# Ring demultiplexer crosstalk: response to Q, spacing, wavelength and temperature

## Question

A silicon nitride ring with loaded quality factor $Q$ = 50000 drops one carrier at $\lambda$ = 1550 nm from a comb with spacing $D$ = 50 GHz. In which direction, and by how many decibels, does the crosstalk move under each of these changes, made one at a time?

- **A.** $Q$ falls to 25000.
- **B.** $Q$ falls to 5000.
- **C.** The spacing widens to 100 GHz.
- **D.** Comb and resonance move to 1310 nm at the same $Q$ and spacing.
- **E.** The ring warms by 1 K while the carriers stay fixed. The resonance shifts at an assumed rate $\kappa$ = −2.5 GHz/K with constant linewidth, so the thermal results belong to this model ring.

## Model and closed sum

The carriers are unmodulated, reach the ring with equal power and lie at $\nu_0+nD$, where $n$ runs over all integers. The wanted one is $n=0$, at $\nu_0=c/\lambda$. The detector averages over their beat notes, so powers add. The ring has a single Lorentzian resonance at $\nu_0+\delta$, with full width at half maximum $G=\nu_0/Q$; its repetition at the free spectral range is left out. The power transmission to the drop port is

$$T(\nu)=\frac{T_0}{1+4(\nu-\nu_0-\delta)^2/G^2}.$$

The crosstalk $X$ is the dropped power of all other carriers divided by that of the wanted one. The peak transmission $T_0$ and the carrier power cancel. With $x=\pi G/(2D)$ and $y=\pi\delta/D$,

$$X=\sum_{n\ne0}\frac{x^2+y^2}{x^2+(n\pi-y)^2}.\tag{1}$$

The partial-fraction expansion $\coth z=\sum_n 1/(z-in\pi)$, summed symmetrically, has at $z=x+iy$ the real part $\sum_n x/[x^2+(n\pi-y)^2]$. Multiplying by $(x^2+y^2)/x$ and removing the term $n=0$ gives

$$X=\frac{x^2+y^2}{x}\,\frac{\sinh 2x}{\cosh 2x-\cos 2y}-1.\tag{2}$$

For a tuned ring, $y=0$, this becomes

$$\boxed{X=x\coth x-1,\qquad x=\frac{\pi G}{2D}=\frac{\pi c}{2\lambda QD}.}\tag{3}$$

For $x,|y|\ll1$, the series $\coth z=1/z+z/3+\dots$ yields

$$X\simeq\frac{x^2+y^2}{3},\tag{4}$$

which is $x^2/3$ for a tuned narrow filter.

The starting ring has $G$ = 3.87 GHz and $x$ = 0.122. Its crosstalk is $X_0$ = 0.492 %, or -23.08 dB. We quote each response as $\Delta=10\log_{10}(X/X_0)$, so a positive value means more crosstalk.

## Prediction by reasoning

**Cases A to D.** The ring stays tuned, and each change multiplies $x\propto1/(\lambda QD)$ by a factor $k$. Lower $Q$ widens the line, and so does a shorter wavelength at fixed $Q$: crosstalk rises in A, B and D. Wider spacing moves the neighbours further down the wings: crosstalk falls in C. By (4), the predicted size is

$$\Delta\simeq20\log_{10}k.$$

At $y=0$ each term of (1) has the logarithmic slope $2n^2\pi^2/(x^2+n^2\pi^2)$ with respect to $x$, which lies between 0 and 2. The slope of the sum is a weighted mean of these, so it lies in the same interval. The prediction therefore has the right sign and overstates the magnitude.

**Case E.** Detuning divides the wanted power by $1+(2\delta/G)^2$. The neighbours on one side come closer while those on the other recede, and their changes cancel to first order in $\delta$. Hence

$$\Delta\simeq10\log_{10}\left[1+(2\delta/G)^2\right].$$

Equation (2) is even in $y$, so equal warming and cooling raise the crosstalk equally.

The function $1/(x^2+s^2)$ is convex for $|s|>x/\sqrt3$. As long as $\pi-|y|>x/\sqrt3$, which holds here, each pair $\pm n$ thus gains more on the near side than it loses on the far side. This prediction therefore understates the rise.

## Calculation

Cases A to D follow from (3). Case E follows from (2), with $\delta$ = −2.50 GHz and $y$ = −0.157.

| Case | $x$ | $X$ (%) | Predicted $\Delta$ (dB) | Calculated $\Delta$ (dB) |
|---|---|---|---|---|
| A: lower $Q$ | 0.243 | 1.96 | 6.021 | 6.008 |
| B: much lower $Q$ | 1.22 | 45.0 | 20.000 | 19.612 |
| C: wider spacing | 0.0608 | 0.123 | -6.021 | -6.017 |
| D: shorter wavelength | 0.144 | 0.688 | 1.461 | 1.460 |
| E: warming | 0.122 | 1.32 | 4.266 | 4.288 |

The signs and both bounds come out as argued. The largest gap is in B, where $x$ exceeds 1. There the slope obtained from (3),

$$S=\frac{d\ln X}{d\ln x}=\frac{x\coth x-x^2/\sinh^2x}{x\coth x-1},$$

has fallen to 1.834 from its starting value of 1.998.

## Margins against a crosstalk limit

Set the limit at $X$ = 0.01. For a tuned ring, (3) reaches it at $x$ = 0.173. Taken one at a time, $Q$ may fall to 3.50 × 10⁴, or the spacing may shrink to 35.0 GHz. At the starting $Q$ and spacing, (2) reaches the limit at $|\delta|$ = 1.96 GHz, a temperature change of 0.784 K in the model. Case E exceeds it.

Doubling $Q$ lowers the crosstalk of the tuned ring by 6.02 dB, but that of the warmed ring by 1.43 dB, because the term $y^2$ in (4) is unaffected. For $0<|y|<\pi/2$, every term of (1) decreases as $x$ decreases, and (2) approaches the floor

$$\lim_{x\to0}X=\frac{y^2}{\sin^2y}-1.$$

At the detuning of case E, no increase of $Q$ brings the crosstalk below -20.83 dB.

How much does a higher $Q$ help once the ring has drifted? The figure shows the crosstalk against $Q$ at $\lambda$ = 1550 nm and $D$ = 50 GHz, for the tuned ring and for the ring warmed by 1 K, where $\delta$ = −2.50 GHz. The two nearly agree at low $Q$, where the line is much wider than the detuning, but at high $Q$ the crosstalk of the tuned ring keeps falling as $1/Q^2$ while that of the warmed ring levels off at the floor.

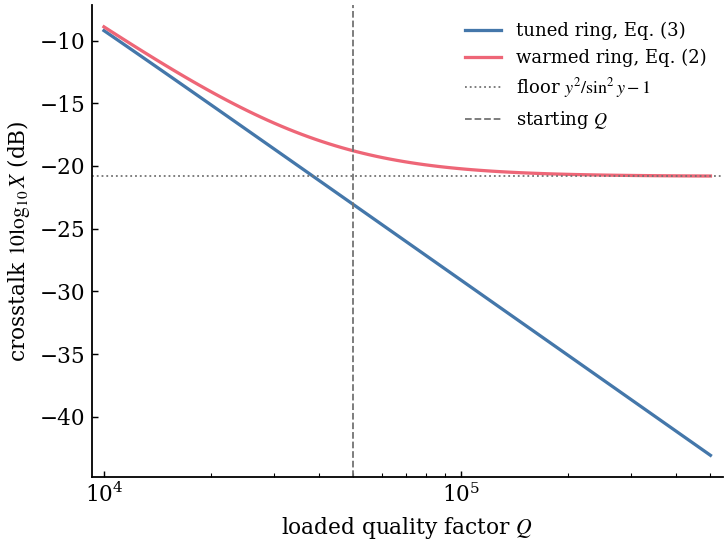

